\section{Global contraction of the self-consistent map at high electronic temperature}

\subsection{Premises and conventions}

The one-electron space has finite dimension $M$ and an orthonormal basis of spin orbitals. All operators are $M\times M$ matrices, and $\mathbb 1$ is the unit matrix. The density matrix is $D_{ab}=\langle c_b^\dagger c_a\rangle$, so that its eigenvalues are occupations of single spin orbitals and $\operatorname{Tr}D$ is the electron number. Distances are measured in the Frobenius norm,
\begin{equation}
\|X\|=\sqrt{\operatorname{Tr}(X^\dagger X)} .
\end{equation}
The mean-field Hamiltonian is
\begin{equation}
H[D]=h+\mathcal K[D],
\end{equation}
where $h$ is a fixed Hermitian matrix and $\mathcal K$ is a real-linear map of Hermitian matrices to Hermitian matrices, with the induced norm
\begin{equation}
\|\mathcal K\|=\max_{D\neq 0}\frac{\|\mathcal K[D]\|}{\|D\|} .
\end{equation}
The electronic temperature $T$ is positive, and
\begin{equation}
f(x)=\frac{1}{1+e^{x/kT}} .
\end{equation}
A Hermitian matrix $H$ is assigned the density matrix
\begin{equation}
G(H)=f\bigl(H-\mu\mathbb 1\bigr),
\label{eq:G}
\end{equation}
with one of two conditions on $\mu$:
\begin{itemize}
\item[(a)] $\mu$ is a fixed number;
\item[(b)] $\mu=\mu(H)$ is set by $\operatorname{Tr}G(H)=N$ with a fixed $N$, $0<N<M$.
\end{itemize}
In case (b) the value $\mu(H)$ exists and is unique, because $\sum_i f(\varepsilon_i-\mu)$, taken over the eigenvalues $\varepsilon_i$ of $H$, is continuous and strictly increasing in $\mu$ and runs from $0$ to $M$.

The self-consistent map and its iteration are
\begin{equation}
F(D)=G(H[D]),\qquad D_{n}=F(D_{n-1}),
\label{eq:F}
\end{equation}
with any Hermitian $D_0$. A self-consistent solution is a fixed point $D_*=F(D_*)$. The claim is that
\begin{equation}
q=\frac{\|\mathcal K\|}{4kT}<1
\label{eq:q}
\end{equation}
makes $F$ a contraction with constant $q$, so that there is one solution, every iteration converges to it, and the last step bounds the remaining error.

\subsection{The scalar inequality}

Differentiation gives
\begin{equation}
f'(x)=-\frac{f(x)\,[1-f(x)]}{kT},\qquad
f(1-f)=\tfrac14-\bigl(f-\tfrac12\bigr)^2 .
\end{equation}
Since $0<f<1$, it follows that
\begin{equation}
0<-f'(x)\le\frac{1}{4kT} .
\label{eq:slope}
\end{equation}
For real $a\neq b$ the mean value theorem supplies a $c$ between them with $f(a)-f(b)=f'(c)(a-b)$. Solving this for $a-b$ and multiplying by $-[f(a)-f(b)]$ gives
\begin{equation}
-[f(a)-f(b)](a-b)=\frac{[f(a)-f(b)]^2}{-f'(c)}\ \ge\ 4kT\,[f(a)-f(b)]^2 .
\label{eq:scalar}
\end{equation}
For $a=b$ both ends vanish, so the inequality between them holds for all real $a$ and $b$.

\subsection{From numbers to matrices}

Let $A$ and $B$ be Hermitian, with orthonormal eigenvectors $A|u_i\rangle=a_i|u_i\rangle$ and $B|v_j\rangle=b_j|v_j\rangle$. The matrices need not commute. Letting $A$ act to the left and $B$ to the right gives
\begin{align}
\langle u_i|A-B|v_j\rangle&=(a_i-b_j)\langle u_i|v_j\rangle,\\
\langle u_i|f(A)-f(B)|v_j\rangle&=[f(a_i)-f(b_j)]\langle u_i|v_j\rangle .
\end{align}
Both sets of eigenvectors are complete, hence for any $X$ and $Y$
\begin{equation}
\operatorname{Tr}(X^\dagger Y)=\sum_{ij}\langle u_i|X|v_j\rangle^*\langle u_i|Y|v_j\rangle .
\end{equation}
Multiplying \eqref{eq:scalar}, taken at $a=a_i$ and $b=b_j$, by $|\langle u_i|v_j\rangle|^2\ge0$ and summing over $i$ and $j$ therefore yields
\begin{equation}
-\operatorname{Tr}\bigl\{[f(A)-f(B)](A-B)\bigr\}\ \ge\ 4kT\,\|f(A)-f(B)\|^2 .
\label{eq:matrix}
\end{equation}

Now take two Hamiltonians $H_1$ and $H_2$ with chemical potentials $\mu_1$ and $\mu_2$ from (a) or (b). Put $A=H_1-\mu_1\mathbb 1$, $B=H_2-\mu_2\mathbb 1$ and $\Delta G=G(H_1)-G(H_2)$. The left side of \eqref{eq:matrix} becomes
\begin{equation}
-\operatorname{Tr}[\Delta G\,(H_1-H_2)]+(\mu_1-\mu_2)\operatorname{Tr}\Delta G .
\end{equation}
The second term is zero in both cases: in (a) because $\mu_1=\mu_2$, in (b) because both density matrices have trace $N$. The Cauchy--Schwarz inequality bounds the first term by $\|\Delta G\|\,\|H_1-H_2\|$. Thus
\begin{equation}
4kT\,\|\Delta G\|^2\le\|\Delta G\|\,\|H_1-H_2\| ,
\end{equation}
and division by $\|\Delta G\|$, when it is not zero, gives
\begin{equation}
\|G(H_1)-G(H_2)\|\le\frac{\|H_1-H_2\|}{4kT} .
\label{eq:lip}
\end{equation}
In case (a) the constant cannot be lowered. With $H_1=(\mu+\delta)\mathbb 1$ and $H_2=\mu\mathbb 1$ the ratio of the two norms is $|f(\delta)-f(0)|/|\delta|$, which tends to $|f'(0)|=1/(4kT)$ as $\delta\to0$.

\subsection{Contraction, uniqueness and error bounds}

For Hermitian $D$ and $D'$ the fixed part $h$ cancels from the difference of the Hamiltonians. With \eqref{eq:lip} and the linearity of $\mathcal K$,
\begin{equation}
\|F(D)-F(D')\|\le\frac{\|\mathcal K[D-D']\|}{4kT}\le q\,\|D-D'\| .
\label{eq:contr}
\end{equation}
Let $q<1$.

\paragraph{Existence.} Repeated use of \eqref{eq:contr} gives $\|D_{k+1}-D_k\|\le q^k\|D_1-D_0\|$. For $p>n$ the triangle inequality and the geometric series give
\begin{equation}
\|D_p-D_n\|\le\sum_{k=n}^{p-1}q^k\,\|D_1-D_0\|\le\frac{q^n}{1-q}\,\|D_1-D_0\| .
\label{eq:cauchy}
\end{equation}
The iterates form a Cauchy sequence. The Hermitian matrices are a finite-dimensional real vector space and hence complete, so a limit $D_*$ exists. By \eqref{eq:contr} $F$ is continuous, and the limit of $D_n=F(D_{n-1})$ is $D_*=F(D_*)$.

\paragraph{Uniqueness.} If $D_*$ and $D_*'$ are both fixed points, \eqref{eq:contr} gives $\|D_*-D_*'\|\le q\|D_*-D_*'\|$. Since $q<1$, the distance is zero. Every starting matrix therefore leads to the same solution.

\paragraph{Symmetry.} Let a unitary $W$ satisfy $F(WDW^\dagger)=WF(D)W^\dagger$ for all Hermitian $D$. Then $WD_*W^\dagger$ is a fixed point too, and uniqueness gives $WD_*W^\dagger=D_*$. A solution that breaks such a symmetry cannot exist for $q<1$.

\paragraph{Error before and after the iteration.} Letting $p\to\infty$ in \eqref{eq:cauchy} gives the bound known after the first step,
\begin{equation}
\|D_n-D_*\|\le\frac{q^n}{1-q}\,\|D_1-D_0\| .
\end{equation}
A bound from the latest step follows from
\begin{equation}
\|D_n-D_*\|\le q\,\|D_{n-1}-D_*\|\le q\,\|D_{n-1}-D_n\|+q\,\|D_n-D_*\| .
\end{equation}
Moving the last term to the left and dividing by $1-q>0$,
\begin{equation}
\boxed{\;\|D_n-D_*\|\le\frac{q}{1-q}\,\|D_n-D_{n-1}\|\;}
\label{eq:post}
\end{equation}
for $n\ge1$.

\subsection{The half-filled Hubbard lattice}

Consider a periodic square lattice of $N_s=L\times L$ sites, with $L\ge4$ even, nearest-neighbour hopping $-t$ with $t>0$, on-site repulsion $U>0$ and $N=N_s$ electrons. Let $\rho_i$ be the $2\times2$ spin block of $D$ on site $i$. The Hartree--Fock decoupling of $Un_{i\uparrow}n_{i\downarrow}$ adds to the hopping matrix $h$ the on-site blocks
\begin{equation}
v_i=U\bigl[(\operatorname{Tr}\rho_i)\mathbb 1-\rho_i\bigr]
=U\begin{pmatrix}\rho_{i,\downarrow\downarrow}&-\rho_{i,\uparrow\downarrow}\\-\rho_{i,\downarrow\uparrow}&\rho_{i,\uparrow\uparrow}\end{pmatrix} .
\label{eq:hf}
\end{equation}
The entries of $v_i$ are those of $U\rho_i$ up to order and sign, so $\|v_i\|=U\|\rho_i\|$. Summing the squares over the sites gives $\|\mathcal K[D]\|\le U\|D\|$, with equality when $D$ has on-site blocks alone. Hence
\begin{equation}
\|\mathcal K\|=U,\qquad q=\frac{U}{4kT},\qquad kT_{\mathrm c}=\frac U4 ,
\label{eq:tc}
\end{equation}
and the contraction theorem applies for $T>T_{\mathrm c}$.

\paragraph{Staggered states.} Let $s_i=\pm1$ on the two sublattices and let $S$ be the diagonal matrix of the $s_i$. Hopping connects different sublattices, so $ShS=-h$. Take a density matrix with on-site blocks
\begin{equation}
\rho_i=\tfrac12(\mathbb 1+m\,s_i\sigma_z),\qquad 0\le m\le1 .
\end{equation}
Equation \eqref{eq:hf} gives $v_i=\tfrac U2\mathbb 1-\Delta s_i\sigma_z$ with $\Delta=Um/2$. With $\mu=U/2$ the argument of $f$ is
\begin{equation}
X=h-\Delta S\sigma_z,\qquad X^2=h^2+\Delta^2\mathbb 1 ,
\end{equation}
because $h$ and $S$ anticommute. Define
\begin{equation}
\tau(E)=\frac{\tanh(E/2kT)}{E},\qquad \tau(0)=\frac1{2kT} .
\end{equation}
From $f(x)=\tfrac12-\tfrac12\tanh(x/2kT)$ the next density matrix is
\begin{equation}
F(D)=\tfrac12\mathbb 1-\tfrac12\,(h-\Delta S\sigma_z)\,\tau\bigl(\sqrt{h^2+\Delta^2}\bigr) .
\label{eq:next}
\end{equation}
The term $h\,\tau$ is odd in $h$ and changes sign under conjugation with $S$, which leaves diagonal elements as they are. Its site-diagonal elements are therefore zero. By translation symmetry those of $\tau$ equal the average over the Bloch energies $\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)$, written $\langle g(\varepsilon)\rangle=N_s^{-1}\sum_{\mathbf k}g(\varepsilon_{\mathbf k})$. The new blocks again have the staggered form, with trace 1 on each site, so $\mu=U/2$ does fix $N=N_s$. The new moment is
\begin{equation}
m'=\Delta\,\bigl\langle\tau\bigl(\sqrt{\varepsilon^2+\Delta^2}\bigr)\bigr\rangle,\qquad \Delta=\frac{Um}2 .
\label{eq:m}
\end{equation}

\paragraph{N\'eel temperature.} The value $m=0$ solves $m'=m$ at every $T$. A solution with $m>0$ requires
\begin{equation}
\bigl\langle\tau\bigl(\sqrt{\varepsilon^2+\Delta^2}\bigr)\bigr\rangle=\frac2U .
\label{eq:gap}
\end{equation}
For $y>0$ the derivative of $\tanh(y)/y$ is $(2y-\sinh2y)/(2y^2\cosh^2y)<0$. The left side of \eqref{eq:gap} thus falls strictly with $\Delta$, and it tends to zero as $\Delta\to\infty$. It also falls strictly with $T$. A staggered solution exists precisely when the left side at $\Delta=0$ exceeds $2/U$, that is, for $T<T_{\mathrm N}$ with
\begin{equation}
\left\langle\frac{\tanh(\varepsilon/2kT_{\mathrm N})}{\varepsilon}\right\rangle=\frac2U .
\label{eq:TN}
\end{equation}
This equation has one root. Its left side tends to zero for high temperature, and it grows without bound for $T\to0$, because $\mathbf k=(\pi,0)$ has $\varepsilon=0$ and contributes $1/(2kT N_s)$. Since $\tau(\varepsilon)\le1/(2kT)$, with strict inequality for $\varepsilon\ne0$, equation \eqref{eq:TN} implies $2/U<1/(2kT_{\mathrm N})$, or
\begin{equation}
kT_{\mathrm N}<\frac U4=kT_{\mathrm c} ,
\end{equation}
as uniqueness above $T_{\mathrm c}$ demands. For $t\to0$ at fixed $U$ all $\varepsilon_{\mathbf k}$ vanish and $kT_{\mathrm N}\to U/4$. The factor $1/4$ in the condition $kT>\|\mathcal K\|/4$ therefore cannot be replaced by a smaller one that serves all $t$.

\subsection{Numerical illustration}

A model square array of quantum dots in a semiconductor channel has one orbital per dot, an assumed hopping $t$ of 1 meV and an assumed repulsion $U$ of 4 meV. The lattice is taken in the limit $L\to\infty$, where averages over $\mathbf k$ become integrals. With $a=(k_x+k_y)/2$ and $b=(k_x-k_y)/2$ the energy is $\varepsilon=-4t\cos a\cos b$. For an even function of $\varepsilon$ it suffices to average over $0\le a,b\le\pi/2$. Setting $x=\cos a\cos b$ and integrating over $b$ at fixed $x$ leaves the weight
\begin{equation}
\frac4{\pi^2}\int_0^{\arccos x}\frac{da}{\sqrt{\cos^2a-x^2}}=\frac4{\pi^2}\,\kappa(1-x^2),\qquad
\kappa(z)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-z\sin^2\theta}} ,
\end{equation}
by the substitution $\sin a=\sqrt{1-x^2}\,\sin\theta$. Hence
\begin{equation}
\langle g(\varepsilon)\rangle=\frac4{\pi^2}\int_0^1\kappa(1-x^2)\,g(4tx)\,dx .
\label{eq:avg}
\end{equation}
Equation \eqref{eq:TN} then gives $T_{\mathrm N}=$ 8.58 K, while \eqref{eq:tc} gives $T_{\mathrm c}=$ 11.6 K. The N\'eel temperature of the model lies below the contraction threshold, in the ratio $T_{\mathrm N}/T_{\mathrm c}=$ 0.740.

The contraction limit $U=4kT$ is compared with the repulsion that satisfies the Néel condition \eqref{eq:TN} at each temperature, for fixed hoppings $t$ of 0.5 meV and 1 meV. Contraction is guaranteed below the straight line, and staggered solutions exist above the Néel curve for the given hopping; in the strip between them the theorem is silent although no staggered solution exists. The strip is narrower for the smaller hopping, and the horizontal line at $U=$ 4 meV crosses the Néel curve of the array at $T_{\mathrm N}$ and the contraction limit at $T_{\mathrm c}$.

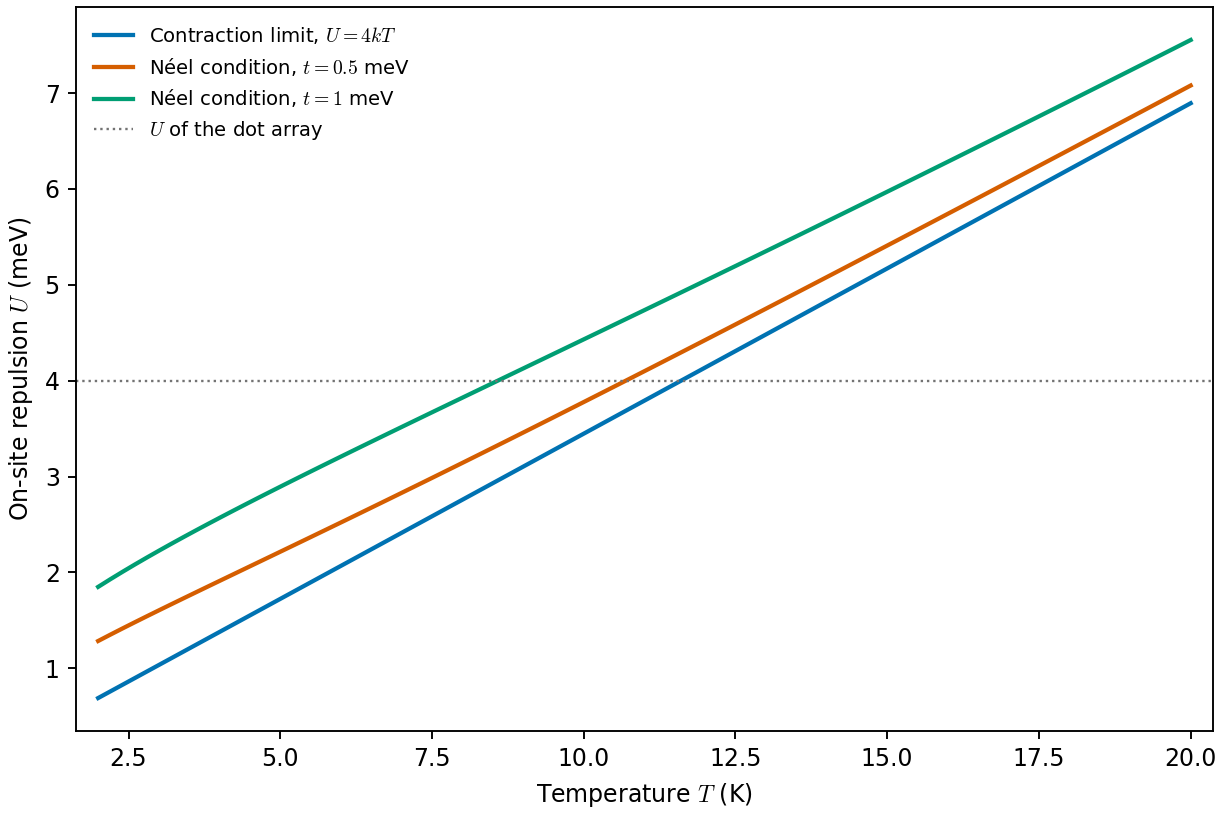

At 15 K the contraction constant is $q=$ 0.774, and the solution is the paramagnet, $m=0$. The iteration starts from the fully staggered state, with $D_0$ made of on-site blocks and $m_0=1$. Equation \eqref{eq:m} gives $m_1=$ 0.577, $m_2=$ 0.366 and $m_3=$ 0.240.

The distance between two matrices of the form \eqref{eq:next}, with gaps $\Delta$ and $\Delta'$, follows from the trace of the squared difference. The cross term contains $\operatorname{Tr}\sigma_z=0$, and the two spins contribute equally, so
\begin{equation}
\frac{\|D-D'\|^2}{N_s}=\frac12\Bigl\langle\varepsilon^2(\tau-\tau')^2+(\Delta\tau-\Delta'\tau')^2\Bigr\rangle ,
\label{eq:dist}
\end{equation}
where $\tau=\tau(\sqrt{\varepsilon^2+\Delta^2})$ and $\tau'=\tau(\sqrt{\varepsilon^2+\Delta'^2})$. Dividing \eqref{eq:post} by $\sqrt{N_s}$ leaves its form unchanged for each $L$, and both sides converge for $L\to\infty$ as averages of continuous functions of $\mathbf k$.

The matrix $D_3$ belongs to $\Delta=Um_2/2$ and $D_2$ to $\Delta'=Um_1/2$. Their distance is $\|D_3-D_2\|/\sqrt{N_s}=$ 0.0906, and \eqref{eq:post} guarantees
\begin{equation}
\frac{\|D_3-D_*\|}{\sqrt{N_s}}\le\frac{q}{1-q}\,\frac{\|D_3-D_2\|}{\sqrt{N_s}} ,
\end{equation}
where the right side equals 0.310. Setting $\Delta'=0$ in \eqref{eq:dist} gives the actual error of $D_3$, 0.172, which lies within the bound.